Strain balance and layer thickness in InGaAs/InAlAs cascade periods on InP

Balancing a superlattice sets the net in-plane force of a complete period to zero. It does not set the stress in each layer to zero, so each layer keeps its own thickness limit. The model period below shows what happens when the two are confused.

Conventions and model

Layer 1 is InGaAs and layer 2 is InAlAs. Both are cubic, grown along (001) and coherent with a thick InP substrate of lattice constant a0. Their relaxed lattice constants are a1 and a2, and their thicknesses in the coherent stack are t1 and t2. Linear elasticity is used, and tensile strain and stress are positive. The in-plane strain is

εi = (a0 − ai)/ai.

All material parameters are assumed values of a model system at growth temperature:

- Lattice constants: a0 = 0.587 nm, a1 = 0.593 nm, a2 = 0.581 nm.
- InGaAs stiffness: C11 = 95 GPa, C12 = 48 GPa.
- InAlAs stiffness: C11 = 105 GPa, C12 = 50 GPa.

The strains are ε1 = −1.01 % (compressive) and ε2 = 1.03 % (tensile). The reference pair has t1 = 5 nm, with t2 set by balance. The question is by what common factor s both thicknesses may be raised.

Wrong attempt (the conclusion is false)

Line 1. The layer stresses are σi = Ai εi, with Ai = C11 + C12 − 2 C12²/C11 for each layer.

Line 2. Zero net force requires σ1 t1 + σ2 t2 = 0, so t2 = 4.31 nm.

Line 3. Multiplying t1 and t2 by s leaves the net force at zero.

Line 4. Since the mean stress is zero, misfit stress can do no work on any dislocation, however thick a single layer is.

Line 5. Hence s has no upper limit. The choice s = 4, with layers of 20 nm and 17.2 nm, is accepted.

The symptom

Stop the growth when the first InGaAs layer is complete and its InAlAs partner has not been started. The force per unit width in the deposit is then s σ1 t1 = −19.1 N/m. It is not zero, and its magnitude grows in proportion to s. Line 5 therefore accepts a layer of any thickness at a moment when nothing balances it.

The faulty line

Line 4 is at fault. It applies a sum over the whole period to a dislocation that may cross one layer. Lines 1 to 3 stand.

Mended derivation

Step 1: stress in one layer. The free surface gives σzz = 0, so C11 εzz + 2 C12 εi = 0 and εzz = −2 C12 εi/C11. Inserting this in σi = (C11 + C12) εi + C12 εzz gives

σi = Ai εi, Ai = C11 + C12 − 2 C12²/C11.

For the model, A1 = 94.5 GPa and A2 = 107 GPa.

Step 2: zero mean stress. The thickness-weighted mean stress vanishes when

A1 t1 (a0 − a1)/a1 + A2 t2 (a0 − a2)/a2 = 0.

Collecting the terms in a0 gives the balance condition

a0 = (A1 t1 + A2 t2)/(A1 t1/a1 + A2 t2/a2) = a1 a2 (A1 t1 + A2 t2)/(A1 t1 a2 + A2 t2 a1).

For a given substrate, it fixes the thickness ratio:

t2/t1 = −A1 ε1/(A2 ε2).

The ratio is positive when the two strains have opposite signs. The condition contains no absolute thickness, so it cannot supply a thickness limit.

A related condition must be kept apart from this one. The elastic energy per area is U = A1 t1 ε1² + A2 t2 ε2². Making U stationary in a0 at fixed t1 and t2 gives σ1 t1/a1 + σ2 t2/a2 = 0, or

a0 = (A1 t1 a1 a2² + A2 t2 a2 a1²)/(A1 t1 a2² + A2 t2 a1²).

For the same substrate and t1, this asks for a barrier thickness smaller by the factor a2/a1 = 0.980. The two conditions agree to first order in the misfit, but the force condition is the one that makes the mean stress vanish.

Step 3: work on a dislocation. Take a misfit line along [110] with Burgers vector (a0/2)[101], of length b = a0/√2 = 0.415 nm. Its component in the interface and perpendicular to the line is b/2. Let a threading arm glide by unit length. If it crosses layer i alone, and the sign of the Burgers vector is the one that relaxes the layer, the stress does the work

Wi = |σi| ti b/2.

If the arm crosses a complete balanced period, the work is |σ1 t1 + σ2 t2| b/2 = 0. Balance thus stops the work from accumulating with the number of complete periods. It leaves Wi unchanged.

Step 4: cost of the misfit line. While layer i is the top layer, the gliding arm leaves one misfit segment at the lower interface. Its energy per length is assumed to have the isotropic Matthews–Blakeslee form

Ei = G b² (1 − ν/4)/(4π(1 − ν)) × [ln(ti/b) + 1],

with the assumed effective moduli G = (C11 − C12)/2 and ν = C12/(C11 + C12) of that layer. These moduli satisfy Ai = 2G(1 + ν)/(1 − ν). Setting Wi = Ei therefore gives the critical thickness hi:

hi/b = ki [ln(hi/b) + 1], ki = (1 − ν/4)/(4π(1 + ν)|εi|).

Here k1 = 5.39 and k2 = 5.36, both above 1. With x = ti/b, the difference Wi − Ei has the sign of x − ki(ln x + 1). This is negative at x = 1, falls until x = ki and then rises without bound. It therefore has one root above x = 1. Between b and hi the work falls short of the cost; above hi it exceeds the cost.

Step 5: limit on the scale factor. The roots are h1 = 9.17 nm for InGaAs and h2 = 9.08 nm for InAlAs. Both layers must meet their own limit:

s ≤ min(h1/t1, h2/t2) = min(1.83, 2.11) = 1.83.

The InGaAs layer sets the bound in this model. The reference pair, s = 1, satisfies it.

Size of the error

The wrong attempt accepted s = 4. Its InGaAs layer is 2.18 times as thick as the model limit, and its InAlAs layer 1.90 times.

For the InGaAs layer, gliding the arm releases 24.8 eV per nm of misfit line, while the line costs 13.5 eV per nm. The work is 1.83 times the cost, so relaxation lowers the energy although the completed period has zero mean stress.

The scale factor s is varied at fixed t1 = 5 nm and ε1 = −1.01 %, and the work W1 and the line cost E1 of the InGaAs layer are plotted against it. The work grows in proportion to s but the cost only logarithmically, so the curves cross at s = 1.83. At the rejected s = 4 the work lies well above the cost.

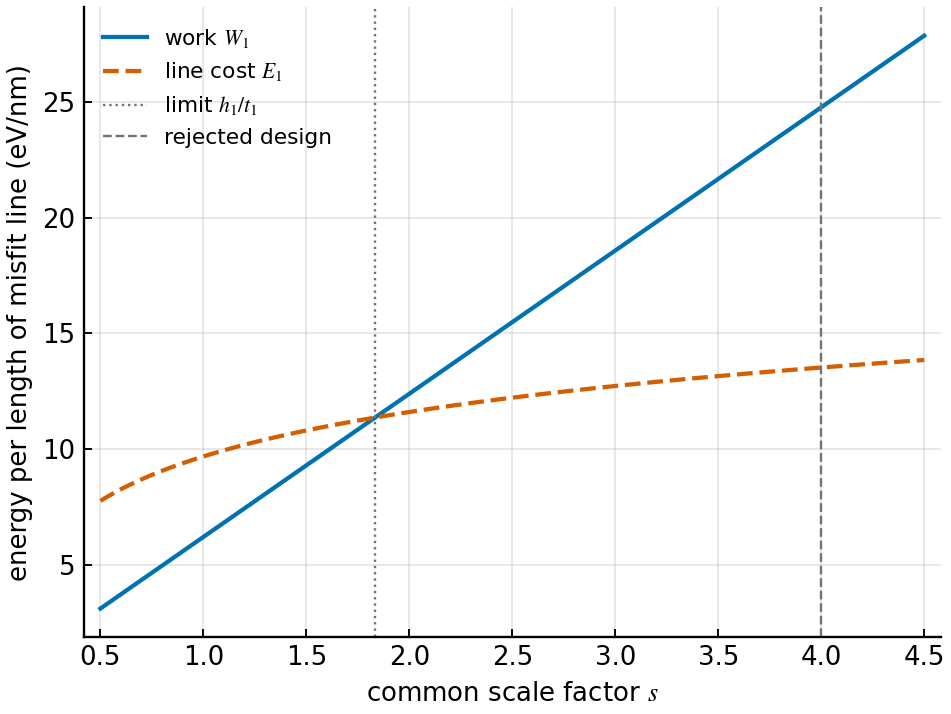

The total thickness of each material can still be raised by the factor 4. Repeat the reference pair 4 times instead of thickening its layers. The totals of InGaAs and InAlAs are then those of the rejected design, the net force is again zero, and each layer stays below its own critical thickness.

A strain-balanced design thus needs two separate checks: the sum of σi ti over the period must vanish, and each ti must stay below its own hi.